## Appendix: Wagner growth law for a single intermetallic layer

### Premises and notation

A single layer of AuSn$_4$ grows between pure gold (A, on the left) and pure tin (B, on the right). $N$ is the atom fraction of B in the compound, here $N=4/5$. The model rests on these premises:

- The volume per mole of atoms, $V_m$, is the same in all three phases.
- The end metals dissolve nothing and are not used up.
- The layer starts at zero thickness, and its interface compositions stay fixed at $N_-$ (gold side) and $N_+$ (tin side).
- The interdiffusion coefficient $\tilde D>0$ depends on composition alone.

The homogeneity range is $\Delta N=N_+-N_-$, and the integrated coefficient is

$$D_{\rm int}=\int_{N_-}^{N_+}\tilde D\,dN .$$

A line compound is the limit $\Delta N\to0$ at fixed $D_{\rm int}$. $J$ denotes the molar flux of B towards the gold, counted positive, in the volume-fixed frame. The layer thickness is $x$ and the time is $t$.

### Wrong attempt

**This derivation is wrong. Its result must not be used.**

Fick's law across the layer is written with $D_{\rm int}$ as the diffusivity and $\Delta N$ as the composition difference:

$$J=\frac{D_{\rm int}\,\Delta N}{V_m x}\qquad\text{(wrong)}.$$

The B atoms arriving at the gold side convert gold into compound, so that interface advances at $V_mJ/N$. The tin side loses B at the same rate and advances at $V_mJ/(1-N)$. Adding the two speeds and integrating from $x=0$ gives

$$x_{\rm wrong}^2=\frac{2D_{\rm int}\,\Delta N\,t}{N(1-N)}\qquad\text{(wrong)}.$$

### Symptom

Let $\tilde D$ be constant, and cut the layer in thought at its middle composition. Each part then has the integrated coefficient $D_{\rm int}/2$ and the range $\Delta N/2$. At a given flux $J$, the wrong flux law assigns each part the thickness $D_{\rm int}\Delta N/(4V_mJ)$. The two parts together measure

$$\frac{D_{\rm int}\,\Delta N}{2V_mJ},$$

whereas the same law gives the uncut layer $D_{\rm int}\Delta N/(V_mJ)$. An imaginary plane has halved the thickness, which is a contradiction.

A check of units does not reveal the fault: $N$ is dimensionless, so $D_{\rm int}$ and $\tilde D$ have the same units.

### Faulty line

The fault lies in the flux law. The integration over composition that defines $D_{\rm int}$ has already supplied the factor $\Delta N$. With the mean diffusivity $\bar D=D_{\rm int}/\Delta N$, the product that belongs in Fick's law is $\bar D\,\Delta N=D_{\rm int}$. The wrong line uses $\bar D\,(\Delta N)^2$ instead.

### Mended derivation

**Uniform flux.** Let $y$ be the position measured from the original contact plane. Under the premises, $N$ depends on $\lambda=y/\sqrt t$ alone, and $x=\sqrt{kt}$ with constant $k$. Define $g=V_mJ\sqrt t$. Conservation of B, $\partial N/\partial t=V_m\,\partial J/\partial y$, becomes

$$\frac{dg}{d\lambda}=-\frac{\lambda}{2}\frac{dN}{d\lambda}.$$

The layer contains $\lambda=0$, so $|\lambda|\le\sqrt k$ inside it, and $g$ changes across the layer by at most $\sqrt k\,\Delta N/2$. The interface balances set $g$ itself to $\sqrt k\,N(1-N)/2$ at leading order. The relative change of the flux therefore vanishes as $\Delta N\to0$.

**Flux law.** With $J$ uniform, integrating $V_mJ=\tilde D\,\partial N/\partial y$ across the layer gives

$$V_mJ\,x=\int_{N_-}^{N_+}\tilde D\,dN=D_{\rm int}.$$

This law passes the cutting test, because the integrals over the two parts add up to $D_{\rm int}$.

**Growth.** The two interface speeds add to

$$\frac{dx}{dt}=V_mJ\left(\frac1N+\frac1{1-N}\right)=\frac{D_{\rm int}}{N(1-N)\,x}.$$

Integration from $x=0$ at $t=0$ yields

$$\boxed{x^2=\frac{2D_{\rm int}\,t}{N(1-N)}}$$

### Size of the error in the Au–Sn couple

The model takes an assumed $D_{\rm int}$ of 10⁻¹⁷ m²/s and an assumed $\Delta N$ of 0.001. The annealing time is 3.6 × 10⁵ s. The line-compound law is applied to these values.

| Quantity | Value |
|---|---|
| Thickness, mended law | 6710 nm |
| Thickness, wrong law | 212 nm |
| Mended thickness divided by wrong thickness | 31.6 |

The thickness ratio is $1/\sqrt{\Delta N}$, independent of $D_{\rm int}$ and $t$. If the wrong law is used in reverse, to extract $D_{\rm int}$ from a given thickness and time, the result is too large by the factor $1/\Delta N$, here 1000.

$\Delta N$ is varied in the figure, which shows the layer thickness from both laws at fixed $D_{\rm int}$ of 10⁻¹⁷ m²/s, $t$ of 3.6 × 10⁵ s and $N=4/5$. The mended thickness stays constant, whereas the wrong one falls as $\sqrt{\Delta N}$, so the wrong law would leave no layer at all in the line-compound limit.

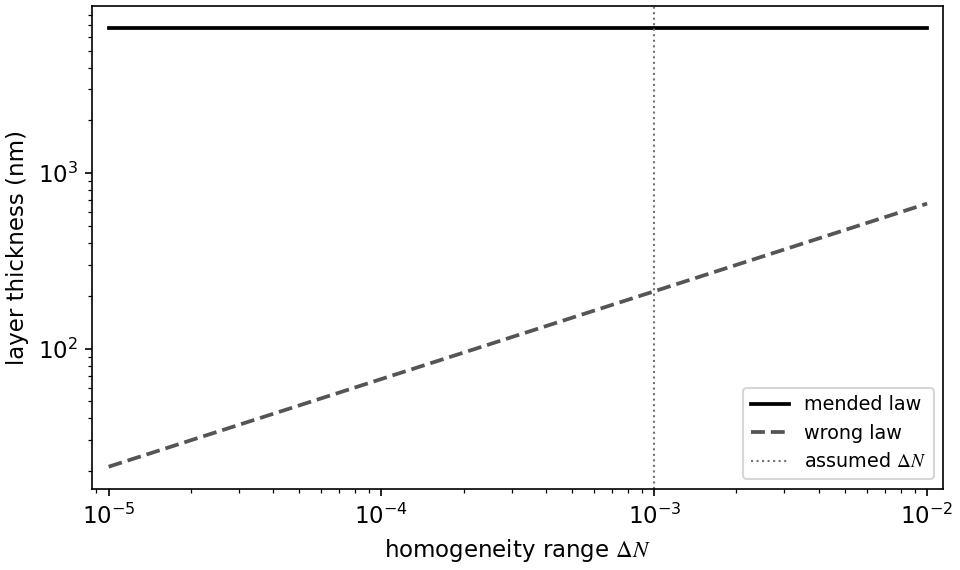

The mended thickness also fixes how much metal the couple must supply. Since the atomic volumes are equal, the layer consumes a gold thickness $(1-N)x$ of 1340 nm and a tin thickness $Nx$ of 5370 nm. Both end metals must initially be thicker than these amounts for the premises to hold throughout the anneal.